# Short-circuit heating with thermally falling saturation current

A transistor that is shorted across a fixed supply voltage dissipates the product of that voltage and its saturation current. If the current falls linearly with the temperature of the channel, the heating weakens itself, and the surface temperature has a closed form. The results come first, then their proofs, then one numerical illustration.

## Premises and conventions

1. The heat path is the half-space $x\ge 0$ with constant thermal conductivity $k$, density $\rho$ and specific heat $c$. Heat flows along $x$ alone. The diffusivity is $D=k/(\rho c)$, and $b=\sqrt{k\rho c}$ is the thermal effusivity.
2. $T(x,t)$ is the temperature *rise* above a uniform starting temperature, so $T(x,0)=0$. The rise and its gradient vanish for $x\to\infty$, fast enough for $\int_0^\infty T^2\,dx$ to be finite.
3. The short begins at $t=0$. The power is released uniformly in the plane $x=0$, and all of it enters the half-space. With $T_s(t)=T(0,t)$, the power per area is

$$P(t)=P_0\,[1-aT_s(t)],\qquad P_0=\frac{V I_0}{A},\qquad a>0. \tag{1}$$

Here $V$ is the constant voltage, $I_0$ the saturation current at the starting temperature and $A$ the active area. The linear law is assumed to hold up to the highest rise considered.

The coefficient $a$ refers to the current at the starting temperature. Suppose instead that a coefficient $a_r$ refers to the current at another temperature, and that the start lies $\Delta$ above that temperature. Then $1-a_r(\Delta+T)=(1-a_r\Delta)\,[1-a_rT/(1-a_r\Delta)]$, so $a=a_r/(1-a_r\Delta)$, provided that $a_r\Delta<1$.

The proofs use the scaled complementary error function

$$F(s)=e^{s^2}\operatorname{erfc}(s),\qquad \operatorname{erfc}(s)=\frac{2}{\sqrt\pi}\int_s^\infty e^{-v^2}dv .$$

## Results

**Surface temperature.** With $h=aP_0/\sqrt{k\rho c}$, whose unit is $\mathrm{s^{-1/2}}$,

$$T_s(t)=\frac1a\left[1-e^{h^2t}\operatorname{erfc}(h\sqrt t)\right]. \tag{2}$$

The rise increases strictly from 0 towards $1/a$.

**Time to a critical rise.** A rise $T_c$ with $0<aT_c<1$ is reached once, at

$$t_c=\frac{s_c^2}{h^2},\qquad F(s_c)=1-aT_c. \tag{3}$$

A rise $T_c\ge 1/a$ is not reached at any finite time.

**Weak feedback.** For $aT_c\to0$,

$$t_c=t_0\left[1+\frac{\pi}{2}aT_c+O\big((aT_c)^2\big)\right],\qquad t_0=\frac{\pi k\rho c\,T_c^2}{4P_0^2}. \tag{4}$$

**Bounds.** For every $0<aT_c<1$,

$$t_0<t_c<\frac{k\rho c}{\pi a^2P_0^2(1-aT_c)^2}. \tag{5}$$

**Absorbed energy.** The energy per area released up to time $t$ is

$$Q(t)=\frac{P_0}{h^2}\left[\frac{2h\sqrt t}{\sqrt\pi}-1+F(h\sqrt t)\right]. \tag{6}$$

**Resistive layer.** Let a layer of thickness $d$ and conductivity $k_l$, without heat capacity, lie between the channel and the half-space. Put $R=d/k_l$ and $g=aRP_0$. If the current follows the channel rise $T_{ch}$, then

$$T_{ch}(t)=\frac1a\left[1-\frac{F(h_1\sqrt t)}{1+g}\right],\qquad h_1=\frac{h}{1+g}. \tag{7}$$

## Proofs

### Properties of the function F

Substituting $v=s+u$ in the definition of $\operatorname{erfc}$ gives

$$F(s)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-u^2-2su}\,du. \tag{8}$$

The integrand is positive and, for $u>0$, falls strictly with $s$. Hence $F$ is positive and strictly decreasing, with $F(0)=1$ and $F(s)\to0$ for $s\to\infty$. Differentiating twice under the integral brings down the factor $4u^2$, so $F''>0$ and $F$ is convex. Differentiating the product $e^{s^2}\operatorname{erfc}(s)$ gives

$$F'(s)=2sF(s)-\frac{2}{\sqrt\pi}. \tag{9}$$

### Surface temperature from the heat equation

The heat equation is $\partial_tT=D\,\partial_x^2T$. Its Laplace transform, $\bar T(x,p)=\int_0^\infty e^{-pt}T\,dt$ with $p>0$, obeys $p\bar T=D\,\partial_x^2\bar T$, because the initial rise is zero. The solution that vanishes at large depth is

$$\bar T(x,p)=\bar T_s(p)\,e^{-x\sqrt{p/D}} .$$

The transformed heat flux into the surface is therefore $-k\,\partial_x\bar T|_{x=0}=k\sqrt{p/D}\;\bar T_s=b\sqrt p\;\bar T_s$, since $k/\sqrt D=\sqrt{k\rho c}$. Setting it equal to the transform of (1) gives

$$b\sqrt p\,\bar T_s=P_0\left(\frac1p-a\bar T_s\right).$$

Solving for $\bar T_s$ and inserting $h=aP_0/b$,

$$\bar T_s=\frac{P_0}{p\,(b\sqrt p+aP_0)}=\frac1a\,\frac{h}{p(\sqrt p+h)}. \tag{10}$$

To invert this, put $G(t)=F(h\sqrt t)$. By (9) and the chain rule,

$$\frac{dG}{dt}=h^2G-\frac{h}{\sqrt{\pi t}},\qquad G(0)=1. \tag{11}$$

The transform of $1/\sqrt{\pi t}$ is $1/\sqrt p$. Transforming (11) gives $p\bar G-1=h^2\bar G-h/\sqrt p$, or

$$(p-h^2)\,\bar G=\frac{\sqrt p-h}{\sqrt p}\quad\Rightarrow\quad \bar G=\frac{1}{\sqrt p\,(\sqrt p+h)} .$$

The division requires $p\ne h^2$. Because $0<G\le1$, $\bar G$ is continuous for all $p>0$, so the formula also holds at $p=h^2$. It follows that

$$\frac1p-\bar G=\frac{(\sqrt p+h)-\sqrt p}{p(\sqrt p+h)}=\frac{h}{p(\sqrt p+h)} .$$

This is $a\bar T_s$ from (10). Continuous functions with the same Laplace transform are equal, so $aT_s=1-G$, which is (2).

### The full field, existence and uniqueness

The transform method presupposed a solution. The following field supplies one. With $\xi=x/(2\sqrt{Dt})$, define

$$T(x,t)=\frac1a\left[\operatorname{erfc}\xi-U\right],\qquad U=e^{hx/\sqrt D+h^2t}\operatorname{erfc}(\xi+h\sqrt t). \tag{12}$$

Since $2\xi h\sqrt t=hx/\sqrt D$, the exponent in $U$ equals $(\xi+h\sqrt t)^2-\xi^2$. Hence $U=e^{-\xi^2}F(\xi+h\sqrt t)$, and differentiation gives

$$\partial_xU=\frac{h}{\sqrt D}U-\frac{e^{-\xi^2}}{\sqrt{\pi Dt}},\qquad \partial_x\operatorname{erfc}\xi=-\frac{e^{-\xi^2}}{\sqrt{\pi Dt}} .$$

The Gaussian terms cancel in the difference:

$$\partial_xT=-\frac{h}{a\sqrt D}\,U. \tag{13}$$

A second derivative yields

$$D\,\partial_x^2T=\frac1a\left[-h^2U+\frac{h\,e^{-\xi^2}}{\sqrt{\pi t}}\right].$$

For the time derivative, $\partial_t\xi=-\xi/(2t)$, so

$$\partial_t\operatorname{erfc}\xi=\frac{\xi e^{-\xi^2}}{\sqrt\pi\,t},\qquad \partial_tU=h^2U+\frac{\xi e^{-\xi^2}}{\sqrt\pi\,t}-\frac{h e^{-\xi^2}}{\sqrt{\pi t}} .$$

Their difference divided by $a$ equals $D\,\partial_x^2T$, and the heat equation is satisfied.

At $x=0$, (13) gives $-k\,\partial_xT=(kh/a\sqrt D)\,F(h\sqrt t)=P_0F(h\sqrt t)$, because $kh/\sqrt D=bh=aP_0$. Equation (12) gives $1-aT_s=F(h\sqrt t)$ there, so boundary condition (1) holds. For fixed $x>0$ and $t\to0$, $\xi\to\infty$. Both $\operatorname{erfc}\xi=e^{-\xi^2}F(\xi)$ and $U$ are at most $e^{-\xi^2}$, so the initial rise is zero. The same bound gives the decay at large depth.

For uniqueness, let $\delta$ be the difference of two solutions. It starts from zero and obeys $k\,\partial_x\delta=aP_0\delta$ at $x=0$. Integration by parts gives

$$\frac{d}{dt}\int_0^\infty\frac{\rho c}{2}\delta^2dx=-aP_0\,\delta(0,t)^2-k\int_0^\infty(\partial_x\delta)^2dx\le0 .$$

The integral on the left is non-negative and starts at zero, so it stays zero and $\delta=0$.

### Critical time and its limits

By (2), $T_s=T_c$ means $F(h\sqrt t)=1-aT_c$. As $F$ falls strictly and continuously from 1 to 0, there is one root for $0<aT_c<1$ and none for $aT_c\ge1$. This proves (3).

For weak feedback, (9) gives $F'(0)=-2/\sqrt\pi$. Differentiating (9) gives $F''=2F+2sF'$, so $F''(0)=2$. Therefore

$$1-F(s)=\frac{2s}{\sqrt\pi}-s^2+O(s^3). \tag{14}$$

Let $u=aT_c$ and try $s_c=(\sqrt\pi/2)(u+\beta u^2+\dots)$. Inserting this in $1-F(s_c)=u$ and comparing the terms in $u^2$ gives $\beta-\pi/4=0$. Thus

$$s_c^2=\frac{\pi}{4}u^2\left[1+\frac{\pi}{2}u+O(u^2)\right].$$

Dividing by $h^2$ and using $u^2/h^2=k\rho c\,T_c^2/P_0^2$ proves (4). At fixed $t$, the first term of (14) also gives the constant-power limit $T_s\to(2P_0/b)\sqrt{t/\pi}$ for $a\to0$.

The lower bound in (5) follows from convexity. A strictly convex function lies above its tangent at $s=0$, so $F(s_c)>1-2s_c/\sqrt\pi$. Hence $s_c>\sqrt\pi\,aT_c/2$, which is $t_c>t_0$.

For the upper bound, replace $e^{-u^2}$ in (8) by 1. This enlarges the integral and gives $F(s)<1/(s\sqrt\pi)$. Hence $s_c<1/[\sqrt\pi(1-aT_c)]$, and squaring and dividing by $h^2$ gives the right side of (5).

### Absorbed energy

The power per area is $P_0G(t)$. Integrating (11) from 0 to $t$ gives

$$G(t)-1=h^2\int_0^tG\,dt'-\frac{2h\sqrt t}{\sqrt\pi}.$$

Solving for the integral and multiplying by $P_0$ proves (6).

### Resistive layer

A layer without heat capacity passes the same flux $P$ at both faces, so $T_{ch}=T_s+RP$, where $T_s$ now belongs to the surface of the half-space. The current law is $P=P_0(1-aT_{ch})$. Eliminating $T_{ch}$,

$$P=P_0(1-aT_s)-gP\quad\Rightarrow\quad P=P_1(1-aT_s),\qquad P_1=\frac{P_0}{1+g}. \tag{15}$$

The half-space therefore sees law (1) with $P_0$ replaced by $P_1$ and $h$ by $h_1=aP_1/b$. Its surface obeys $1-aT_s=F(h_1\sqrt t)$. Since $1-aT_{ch}=P/P_0=(1-aT_s)/(1+g)$, (7) follows.

At $t=0$ the channel jumps to $RP_0/(1+g)$, a consequence of the missing heat capacity. For $T_c$ between this jump and $1/a$, the critical time is

$$t_{c}=\frac{s_1^2}{h_1^2},\qquad F(s_1)=(1-aT_c)(1+g). \tag{16}$$

For $a\to0$, $T_{ch}=RP_0+(2P_0/b)\sqrt{t/\pi}$. The critical time then becomes $\pi k\rho c\,(T_c-RP_0)^2/(4P_0^2)$ for $T_c>RP_0$. The released energy follows from (6) with $P_1$ and $h_1$ in place of $P_0$ and $h$.

## Illustration: a GaN-on-Si transistor shorted at 400 V

Consider a model transistor of the 650 V class with a GaN layer on a silicon substrate. Its assumed parameters are:

- initial saturation current $I_0=$ 40 A and active area $A=$ 8 mm²;
- current coefficient $a=$ 0.002 K⁻¹;
- critical channel rise $T_c=$ 300 K, chosen as the criterion;
- volumetric heat capacity of the substrate $\rho c=$ 1.7 × 10⁶ J/(m³ K);
- GaN thickness $d=$ 4 µm and substrate thickness 600 µm.

The compiled thermal conductivities are 130 W/(m K) for silicon (Ioffe Institute) and 210 W/(m K) for GaN (Toher 2017). They are held constant during the pulse. The GaN layer is the resistive layer of (7), without heat capacity, and the interface adds no resistance.

**Power and scales.** Equation (1) gives $P_0=$ 2.00 × 10⁹ W/m². The feedback time is $1/h^2=$ 13.8 µs, and $aT_c=$ 0.600. The layer has $RP_0=$ 38.1 K and $g=$ 0.0762.

**Roots.** Without the layer, (3) gives $s_c=$ 1.11. With it, (16) gives $s_1=$ 0.989. The resulting times to the critical rise are:

| Heat path | Constant power, $a=0$ | Falling power |
|---|---|---|
| Silicon alone | 3.91 µs | 16.9 µs |
| GaN layer on silicon | 2.98 µs | 15.7 µs |

For silicon alone, the falling current lengthens the time by a factor of 4.33. The two-term expansion (4) would give 7.59 µs, which is below the root of (3): at this value of $aT_c$ the full equation is needed. The upper bound in (5) is 27.5 µs.

**Substrate depth.** Since $U\ge0$, (12) gives $T(x,t)\le a^{-1}\operatorname{erfc}[x/(2\sqrt{Dt})]$. At the depth of the assumed substrate and the longest time in the table, this bound is below 1 µK. The half-space solution thus meets a back face held at the starting temperature to within that amount.

**Result.** With the GaN layer included, the model channel reaches the critical rise after 15.7 µs. By then the current has fallen from 40 A to 16 A, and the transistor has released 0.130 J.

How long does the falling current delay the critical rise? The channel rise of the GaN layer on silicon is plotted against time for $V=$ 400 V, $I_0=$ 40 A and $A=$ 8 mm², once with constant power and once with $a=$ 0.002 K⁻¹. The constant-power curve crosses $T_c=$ 300 K after 2.98 µs, whereas the falling-power curve bends away below it and crosses only after 15.7 µs.

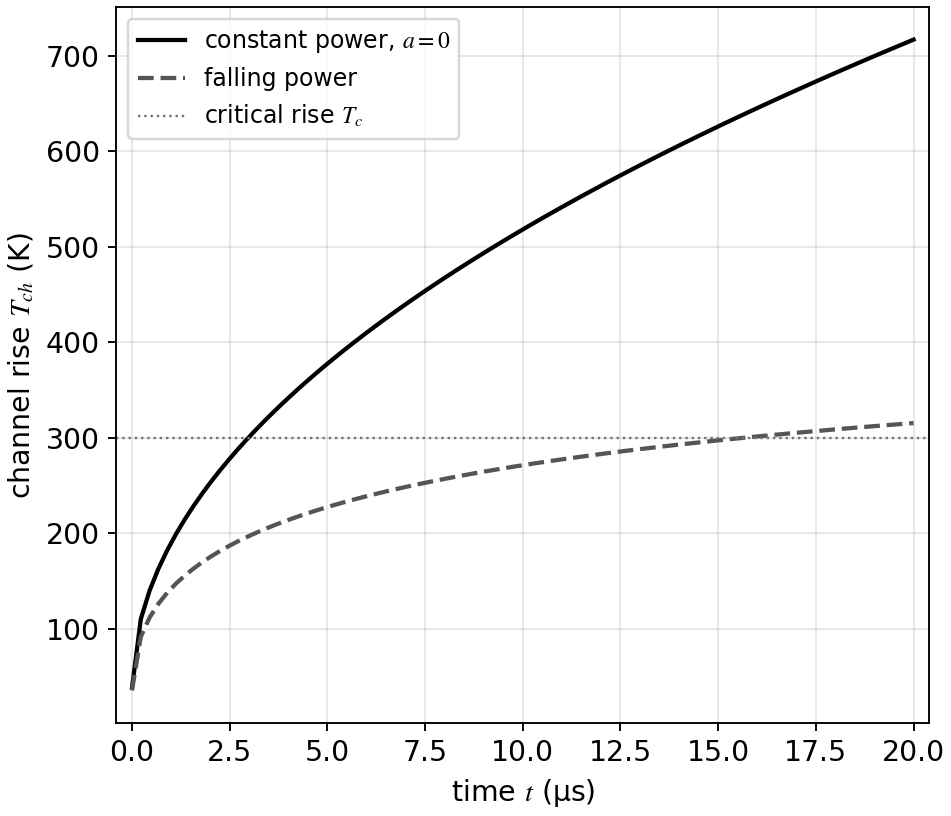

